# Damping time of growth oscillations by noise

## 1. Model and conventions

- A Ga flux $F$, in monolayers per unit time, falls on a model (001) surface of a compound semiconductor. Growth is counted by incorporated Ga atoms, one per surface site per layer.
- Lengths are in surface lattice spacings, heights in layers. The substrate has dimension $d$, with $0<d<4$ in the formulas; $d=2$ is a surface, $d=1$ a line. The deposit is $T=Ft$ monolayers.
- $h(\mathbf x,t)$ is the local number of layers, smooth on the scale of the island spacing $L$. The surface starts flat, $h=0$, and is infinitely large.
- There is no edge barrier, and the model has no uphill current. The smoothing current is linear, $\mathbf j=K\nabla\nabla^2h$, so that between arrivals $\partial_t h=-\nabla\cdot\mathbf j=-K\nabla^4h$.
- The smoothing strength is
$$K=\kappa FL^4 ,$$
with $\kappa$ a pure number independent of $L$ and $F$. A ripple with $kL=1$ then decays at the rate $Kk^4=\kappa F$, by a factor $e^{-\kappa}$ per monolayer.
- Shot noise of the flux is the one source of roughness in the model. Atoms do not desorb.

The width is $W^2=\langle(h-Ft)^2\rangle$. The noise damping time $T_c$ is the deposit at which $W=1$ layer.

**Claim.**
$$T_c=A_d\,L^{4d/(4-d)},\qquad A_d=C_d^{-4/(4-d)}(2\kappa)^{d/(4-d)},\qquad C_d=\frac{2\,\Gamma(d/4)}{(4-d)(4\pi)^{d/2}\,\Gamma(d/2)} .$$
For $d=2$: $T_c=32\pi\kappa L^4$.

## 2. First derivation: roughness mode by mode

Write the flux as its mean plus white Gaussian noise:
$$\partial_t h=F-K\nabla^4h+\eta,\qquad \langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle=F\,\delta^d(\mathbf x-\mathbf x')\,\delta(t-t').$$
The strength $F$ makes the variance of the number of atoms landing on an area equal to its mean.

**Modes.** In a periodic box of volume $V$ put $h_{\mathbf k}=V^{-1/2}\int d^dx\,e^{-i\mathbf k\cdot\mathbf x}(h-Ft)$, and define $\eta_{\mathbf k}$ likewise from $\eta$. Then
$$\dot h_{\mathbf k}=-Kk^4h_{\mathbf k}+\eta_{\mathbf k},\qquad \langle\eta_{\mathbf k}(t)\eta^*_{\mathbf k}(t')\rangle=F\delta(t-t').$$
With $h_{\mathbf k}(0)=0$,
$$h_{\mathbf k}(t)=\int_0^t e^{-Kk^4(t-t')}\eta_{\mathbf k}(t')\,dt',$$
$$\langle|h_{\mathbf k}|^2\rangle=F\int_0^te^{-2Kk^4(t-t')}dt'=F\,\frac{1-e^{-2Kk^4t}}{2Kk^4}.$$

**Sum over modes.** $W^2=V^{-1}\sum_{\mathbf k}\langle|h_{\mathbf k}|^2\rangle$. For $V\to\infty$, with $S_d=2\pi^{d/2}/\Gamma(d/2)$ the area of the unit sphere,
$$W^2=\frac{S_d}{(2\pi)^d}\int_0^\infty dk\,k^{d-1}\,F\,\frac{1-e^{-2Kk^4t}}{2Kk^4}.$$
Substitute $k=q(2Kt)^{-1/4}$:
$$W^2=Ft\,(2Kt)^{-d/4}\,\frac{S_d}{(2\pi)^d}\int_0^\infty q^{d-5}\left(1-e^{-q^4}\right)dq .$$
With $u=q^4$ and one integration by parts,
$$\int_0^\infty q^{d-5}(1-e^{-q^4})dq=\frac14\int_0^\infty u^{d/4-2}(1-e^{-u})du=\frac{1}{4-d}\int_0^\infty u^{d/4-1}e^{-u}du=\frac{\Gamma(d/4)}{4-d}.$$
The boundary term vanishes at $u=0$ because $d>0$, and at infinity because $d<4$. Hence
$$W^2=C_d\,Ft\,(2Kt)^{-d/4}.$$

**Threshold.** Insert $K=\kappa FL^4$ and $T=Ft$:
$$W^2=C_d\,(2\kappa)^{-d/4}\,L^{-d}\,T^{(4-d)/4}.$$
Setting $W^2=1$ and solving for $T$ gives the claim. For $d=2$, $C_2=1/(4\sqrt\pi)$ and
$$W^2=\sqrt{\frac{T}{32\pi\kappa L^4}} .$$

## 3. Second derivation: superposing single arrivals

Keep the atoms discrete. They arrive as a Poisson process with density $F$ in space and time. Each adds a unit impulse to $h$, which then spreads. No mode expansion and no Langevin equation is used.

**Superposition.** Let $G(\mathbf x,s)$ be the profile left at age $s$ by one atom landing at the origin. Linearity gives
$$h(\mathbf x,t)=\sum_{t_j<t}G(\mathbf x-\mathbf x_j,\,t-t_j).$$
Campbell's theorem for Poisson sums gives the mean $F\int_0^tds\int d^dx\,G=Ft$, since smoothing conserves $\int G\,d^dx=1$, and the variance
$$W^2=F\int_0^tds\int d^dx\,G(\mathbf x,s)^2 .$$

**From the square to one point.** $G$ is the kernel of $e^{-KsA^2}$ with $A=-\nabla^2$. It is even in $\mathbf x$, and two spreadings of age $s$ in succession equal one of age $2s$. Therefore
$$\int d^dx\,G(\mathbf x,s)^2=\int d^dx\,G(-\mathbf x,s)\,G(\mathbf x,s)=G(0,2s).$$

**Value at the origin from ordinary diffusion.** By the spectral theorem, the kernel of a function $f(A)$ at coinciding points is $\int_0^\infty f(\lambda)\rho(\lambda)d\lambda$, with one density $\rho$ for every $f$ for which the integral converges. Choose $f=e^{-s\lambda}$. This is ordinary diffusion with unit diffusivity, whose Gaussian kernel has the value $(4\pi s)^{-d/2}$ at the origin:
$$\int_0^\infty e^{-s\lambda}\rho(\lambda)\,d\lambda=(4\pi s)^{-d/2}\quad\Rightarrow\quad \rho(\lambda)=\frac{\lambda^{d/2-1}}{(4\pi)^{d/2}\,\Gamma(d/2)} ,$$
by uniqueness of the Laplace transform. Now choose $f=e^{-2Ks\lambda^2}$:
$$G(0,2s)=\int_0^\infty\rho(\lambda)e^{-2Ks\lambda^2}d\lambda=g_d\,(2Ks)^{-d/4},\qquad g_d=\frac{\Gamma(d/4)}{2(4\pi)^{d/2}\,\Gamma(d/2)} .$$

**Sum over ages.** Since $d<4$, the integral over $s$ converges at $s=0$:
$$W^2=F g_d(2K)^{-d/4}\int_0^ts^{-d/4}ds=\frac{4g_d}{4-d}\,Ft\,(2Kt)^{-d/4}.$$
Put $K=\kappa FL^4$, $T=Ft$ and $W^2=1$:
$$T_c^{(4-d)/4}=\frac{4-d}{4g_d}\,(2\kappa)^{d/4}L^d .$$
Raising both sides to the power $4/(4-d)$ gives $T_c\propto L^{4d/(4-d)}$. Because $4g_d/(4-d)=C_d$, the prefactor is $A_d$ as well.

## 4. What each route assumes

| | Modes | Single arrivals |
|---|---|---|
| Shared | linear smoothing, $K=\kappa FL^4$, flat start, infinite surface, $0<d<4$ | the same |
| Noise | white, strength $F$ | independent Poisson arrivals |
| Needed for $W^2$ | two-point covariance of the noise | Campbell's theorem |
| Law of $h$ | Gaussian, if the noise is Gaussian | not needed for $W^2$ |
| Mathematical input | Fourier modes | spectral theorem and diffusion kernel |

**Short waves.** Both routes integrate over all wavelengths, although $h$ is meant to be smooth below $L$. Since $1-e^{-2Kk^4t}\le1$, modes with $k>1/L$ contribute at most
$$\frac{S_d}{(2\pi)^d}\int_{1/L}^\infty\frac{k^{d-5}}{2\kappa L^4}dk=\frac{S_d}{2(2\pi)^d(4-d)\,\kappa}\,L^{-d}.$$
This tends to zero as $L\to\infty$, so removing them leaves the exponent of $T_c$ unchanged. For $d=2$ the bound is $1/(8\pi\kappa L^2)$.

**Lateral scale.** At $T_c$ the smoothing length is $(Kt_c)^{1/4}=(\kappa L^4T_c)^{1/4}\propto L^{4/(4-d)}$. For $d=2$ it grows as $L^2$.

## 5. From width to oscillation amplitude

Let each patch give a signal with period one in its own $h$, and take the first harmonic, $\cos2\pi h$. With the Gaussian $h$ of the first route, the average over the surface is
$$\langle\cos2\pi h\rangle=e^{-2\pi^2W^2}\cos2\pi T .$$
Patches lose their common phase, and the amplitude falls. At $W=1$ it is 2.68 × 10⁻⁹ of its initial value.

Define $T_e$ as the deposit at which the amplitude has fallen to $1/e$. Then $W^2=1/(2\pi^2)$, and for $d=2$
$$T_e=\frac{T_c}{4\pi^4}=\frac{8\kappa}{\pi^3}L^4,\qquad e^{-2\pi^2W^2}=e^{-\sqrt{T/T_e}} .$$
The change of criterion alters the prefactor and keeps $L^4$. The amplitude reaches one tenth at $(\ln10)^2T_e$, which is 5.30 $T_e$.

## 6. Different Ga fluxes

Take $d=2$ at fixed temperature. Assume for the model
$$L=L_0\,(F_0/F)^{1/6},$$
with an assumed spacing $L_0$ = 10 at $F_0$ = 1 monolayer per second, and an assumed $\kappa$ = 1. The numbers belong to this model surface and are not fitted to GaAs.

| $F$ (monolayers/s) | $L$ | $T_e$ (monolayers) | $t_e=T_e/F$ (s) | $T_c$ (monolayers) |
|---|---|---|---|---|
| 0.25 | 12.6 | 6500 | 2.60 × 10⁴ | 2.53 × 10⁶ |
| 0.5 | 11.2 | 4100 | 8190 | 1.60 × 10⁶ |
| 1 | 10 | 2580 | 2580 | 1.01 × 10⁶ |

Since $L^4\propto F^{-2/3}$,
$$T_e\propto F^{-2/3},\qquad t_e\propto F^{-5/3}.$$
A lower flux gives more oscillations before damping, and a longer damping time on the clock.

The lower the flux, the further the decay of the oscillations shifts to larger deposits, while its shape on the logarithmic axis stays the same. The curves show the amplitude $e^{-\sqrt{T/T_e}}$ for $d=2$ at the three fluxes of the table, with $\kappa$ = 1 and $L_0$ = 10 held fixed. Each crosses the horizontal line $1/e$ at its $T_e$.

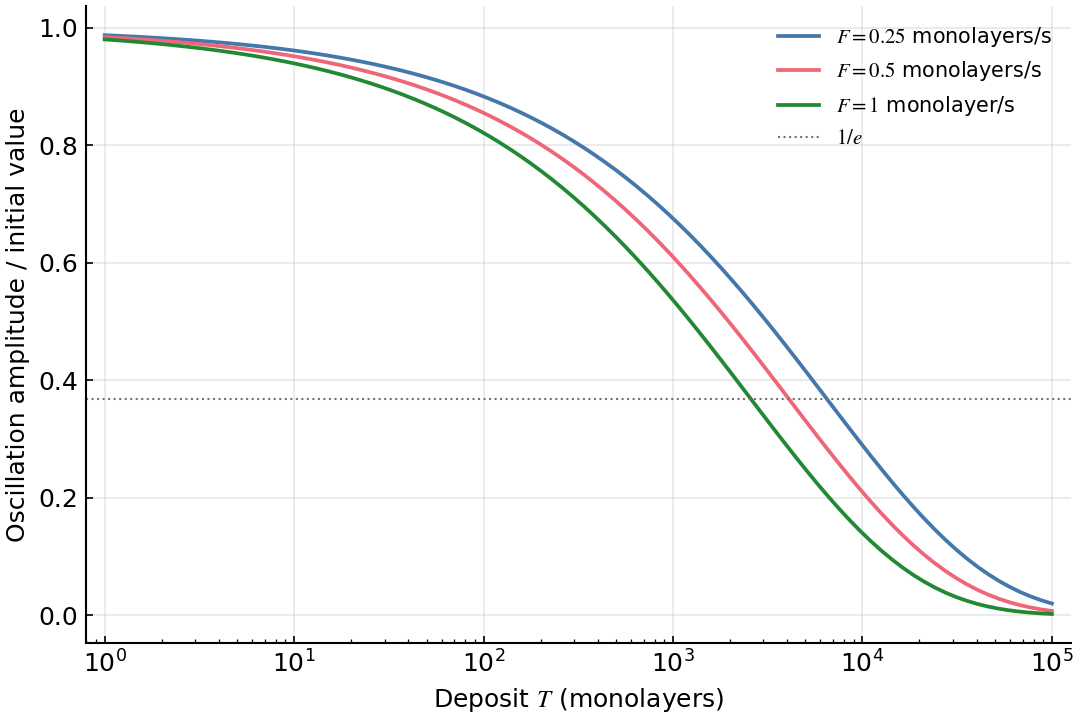

**Short-wave correction.** Removing modes with $k>1/L$ lowers $W^2$ by at most $1/(8\pi\kappa L^2)$. Relative to the threshold $1/(2\pi^2)$ this is $\pi/(4\kappa L^2)$, or 0.785 % at the highest flux. As $W^2\propto\sqrt T$, the corrected $T_e$ lies between $T_e$ and $T_e\,[1+\pi/(4\kappa L^2)]^2$.

## 7. Exercise

On a model surface with $L\propto F^{-\chi}$ and flux-independent $\kappa$, made-up readings give $T_e$ = 6000 monolayers at 0.25 monolayers/s and 3000 monolayers at 1 monolayer/s. Find $\chi$, and find $L$ at the higher flux for the assumed $\kappa$ = 1.

**Solution.** From $T_e\propto L^4\propto F^{-4\chi}$,
$$\chi=\frac{\ln(T_{e,1}/T_{e,2})}{4\ln(F_2/F_1)},$$
where 1 marks the lower flux and 2 the higher. This gives $\chi$ = 0.125. Inverting $T_e=8\kappa L^4/\pi^3$ gives
$$L=\left(\frac{\pi^3T_{e,2}}{8\kappa}\right)^{1/4},$$
which is 10.4 lattice spacings.